# Broken-bond densities of the (100), (110) and (111) faces of silicon

A flat cut through a silicon crystal severs bonds, and each severed bond leaves one dangling bond on each of the two new faces. The dangling-bond density of a face therefore equals the number of bonds cut per unit area. This guide counts those bonds. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises

1. The crystal is an unstrained diamond lattice with cubic lattice constant $a$.
2. Each atom is bonded to its nearest neighbours.
3. The cut is a plane that passes through no atomic centre. Every atom stays on its own side, at its bulk position.
4. No dangling bond is afterwards saturated by another atom or by a neighbouring dangling bond.
5. If the count depends on the height of the plane, the face is defined by the height that cuts the fewest bonds.

The diamond lattice has two sublattices, A and B. The A atoms sit at the face-centred cubic lattice points

$$\mathbf R=\frac a2(u,v,w),\qquad u,v,w\ \text{integers},\quad u+v+w\ \text{even}.$$

The B atoms sit at $\mathbf R+\frac a4(1,1,1)$. A cubic cell of volume $a^3$ holds four A atoms, so the volume density of A atoms is

$$\rho=\frac4{a^3}.$$

## 2. The four bonds of an A atom

> **Predict.** Which vectors lead from an A atom to its nearest neighbours?

The vector from an A atom to any B atom has the form $\frac a4(1+2u,\,1+2v,\,1+2w)$. All three components in the bracket are odd, so the shortest such vectors have components $\pm1$. A component $-1$ requires the corresponding integer to be $-1$, and $u+v+w$ must be even, so the number of minus signs is even. Four vectors remain:

$$\mathbf d_1=\tfrac a4(1,1,1),\quad \mathbf d_2=\tfrac a4(1,-1,-1),\quad \mathbf d_3=\tfrac a4(-1,1,-1),\quad \mathbf d_4=\tfrac a4(-1,-1,1).$$

Their length is $\sqrt3\,a/4$. The shortest distance between two A atoms is $a/\sqrt2$, which is larger, so the nearest neighbours of an A atom are these four B atoms. The same comparison holds for B atoms, whose neighbours lie at $-\mathbf d_i$.

Every bond thus joins one A atom to one B atom. Assigning each bond to its A atom counts it once.

## 3. Turning the cut into a count on a line

Let $\mathbf n$ be the unit normal of the cut, and measure heights along $\mathbf n$. Only heights decide whether a bond is cut: a bond from an A atom at height $z_A$ ends at height $z_A+h_i$, with $h_i=\mathbf d_i\cdot\mathbf n$. A plane at height $z$ cuts it if $z$ lies strictly between these two ends.

The A atoms lie in layers. Their heights $\mathbf R\cdot\mathbf n$ are:

- **(100):** $au/2$, where $u$ can be any integer. The layer spacing is $D=a/2$.
- **(110):** $a(u+v)/(2\sqrt2)$, where $u+v$ can be any integer, since $w$ can be chosen to make the total even. The spacing is $D=a/(2\sqrt2)$.
- **(111):** $a(u+v+w)/(2\sqrt3)$, where the sum can be any even integer. The spacing is $D=a/\sqrt3$.

> **Predict.** How many A atoms per unit area does one layer contain?

Lattice translations carry each A layer into every other, so all A layers have the same areal density $\sigma$. There is one layer per thickness $D$, which gives $\rho=\sigma/D$, or

$$\sigma=\rho D=\frac{4D}{a^3}.$$

The bond heights follow from the scalar products $\mathbf d_i\cdot\mathbf n$. Dividing them by $D$ leaves simple fractions:

| Face | $D$ | $\sigma$ | $h_1/D$ | $h_2/D$ | $h_3/D$ | $h_4/D$ |
|---|---|---|---|---|---|---|
| (100) | $a/2$ | $2/a^2$ | $1/2$ | $1/2$ | $-1/2$ | $-1/2$ |
| (110) | $a/(2\sqrt2)$ | $\sqrt2/a^2$ | $1$ | $0$ | $0$ | $-1$ |
| (111) | $a/\sqrt3$ | $4/(\sqrt3a^2)$ | $3/4$ | $-1/4$ | $-1/4$ | $-1/4$ |

Write the height of the cut as $z=sD$. The A layers lie at $s=m$ for integer $m$. A bond of type $i$ starting in layer $m$ is cut if $s$ lies strictly between $m$ and $m+h_i/D$. Let $\nu(s)$ be the number of such pairs $(m,i)$. Each A atom has one bond of each type, so every pair contributes $\sigma$ cut bonds per unit area:

$$N(s)=\sigma\,\nu(s).$$

A lattice translation that raises the crystal by $D$ leaves it unchanged. It is therefore enough to examine $0<s<1$.

## 4. The (100) face

> **Predict.** B layers lie halfway between A layers. Does the count depend on which side of the B layer the cut passes?

For $0<s<1/2$, the plane cuts the two upward bonds, $\mathbf d_1$ and $\mathbf d_2$, of the A layer at $s=0$. The downward bonds of the A layer at $s=1$ end at $s=1/2$ and do not reach the plane. Hence $\nu=2$.

For $1/2<s<1$, the roles are exchanged. The upward bonds from $s=0$ end below the plane, while the two downward bonds from $s=1$ cross it. Again $\nu=2$.

Both positions give

$$N_{100}=2\cdot\frac2{a^2}=\frac4{a^2}.$$

The outermost layer has $2/a^2$ atoms per unit area, with two dangling bonds on each.

## 5. The (110) face

> **Predict.** Two of the four bonds have zero height. What do they contribute, and where do the B atoms lie?

A bond with $h_i=0$ lies parallel to the cut and is not severed. Since $h_2=0$, the B atoms lie at the same heights as the A atoms, so the interval $0<s<1$ contains no further layer.

Two sets of bonds cross this interval: the bonds $\mathbf d_1$ rising from the A atoms at $s=0$, and the bonds $\mathbf d_4$ descending from the A atoms at $s=1$. Therefore $\nu=2$ and

$$N_{110}=2\cdot\frac{\sqrt2}{a^2}=\frac{2\sqrt2}{a^2}=\frac4{\sqrt2\,a^2}.$$

The outermost layer contains A and B atoms in equal number, $2\sqrt2/a^2$ per unit area in all, with one dangling bond on each.

## 6. The (111) face

> **Predict.** The B layer now lies at $s=3/4$, closer to the A layer above it than to the one below. Which of the two gaps should the cut pass through?

**Wide gap, $0<s<3/4$.** The bond $\mathbf d_1$ from the A layer at $s=0$ crosses the plane. The three downward bonds from $s=1$ end at $s=3/4$, above the plane. Hence $\nu=1$.

**Narrow gap, $3/4<s<1$.** The bond $\mathbf d_1$ from $s=0$ ends below the plane. The three downward bonds from $s=1$ cross it. Hence $\nu=3$.

By premise 5 the face is made in the wide gap:

$$N_{111}=1\cdot\frac4{\sqrt3\,a^2}=\frac4{\sqrt3\,a^2}.$$

Each outermost atom carries one dangling bond. A cut in the narrow gap would leave three on each outermost atom and a density three times as large. This is where premise 5 matters: for (100) and (110), all allowed heights give the same count.

## 7. A check by averaging

> **Predict.** What is the average of $N$ over all heights of the (111) cut?

The wide gap occupies $3/4$ of the spacing and the narrow gap $1/4$, so the average of $\nu$ is

$$\frac34\cdot1+\frac14\cdot3=\frac32,$$

and the average of $N$ is $\frac32\sigma$.

There is a second route to the same average. A bond of type $i$ covers a height range $|h_i|$, and there is one A layer per spacing $D$. The average number of cut bonds of this type is therefore $\sigma|h_i|/D=\rho|h_i|$ per unit area. Summing over the four types gives

$$\overline N=\rho\sum_i|h_i|=\frac4{a^3}\left(\frac{\sqrt3\,a}4+3\cdot\frac a{4\sqrt3}\right)=\frac{2\sqrt3}{a^2}=\frac32\,\sigma .$$

The two routes agree.

## 8. Result and numerical illustration

Under the five premises,

$$\boxed{N_{100}=\frac4{a^2},\qquad N_{110}=\frac4{\sqrt2\,a^2},\qquad N_{111}=\frac4{\sqrt3\,a^2}}$$

> **Predict.** Which of the three faces has the fewest dangling bonds per unit area, and by what factor does it differ from (100)?

The densities stand in the ratio $1:1/\sqrt2:1/\sqrt3$, so (111) has the fewest, lower than (100) by the factor $\sqrt3$. For unstrained silicon with a lattice constant of 0.543 nm, the formulas give:

| Face | Dangling bonds per cm² | Density relative to (100) |
|---|---|---|
| (100) | 1.36 × 10¹⁵ | 1 |
| (110) | 9.59 × 10¹⁴ | 0.707 |
| (111) | 7.83 × 10¹⁴ | 0.577 |

These are the densities of the ideal faces before any bond is saturated by a gate dielectric.

The cut height $s=z/D$, measured in each face's own layer spacing $D$, runs from one A layer to the next in the plot of the cut-bond density $N$, with $a$ held at 0.543 nm. The (100) and (110) densities stay constant, whereas the (111) density is the lowest of the three in the wide gap and jumps to three times that value, above both others, in the narrow gap beyond $s=3/4$.

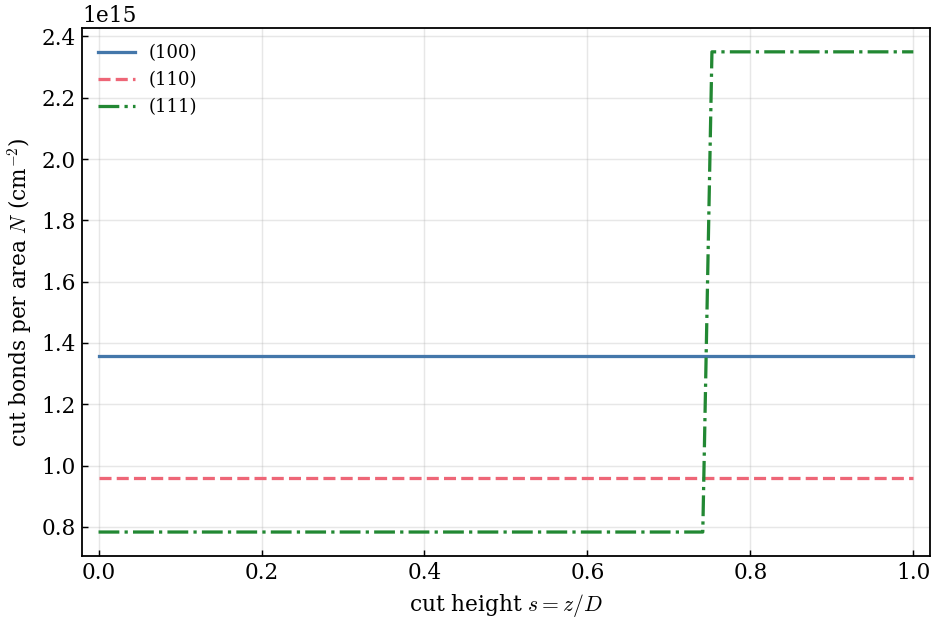

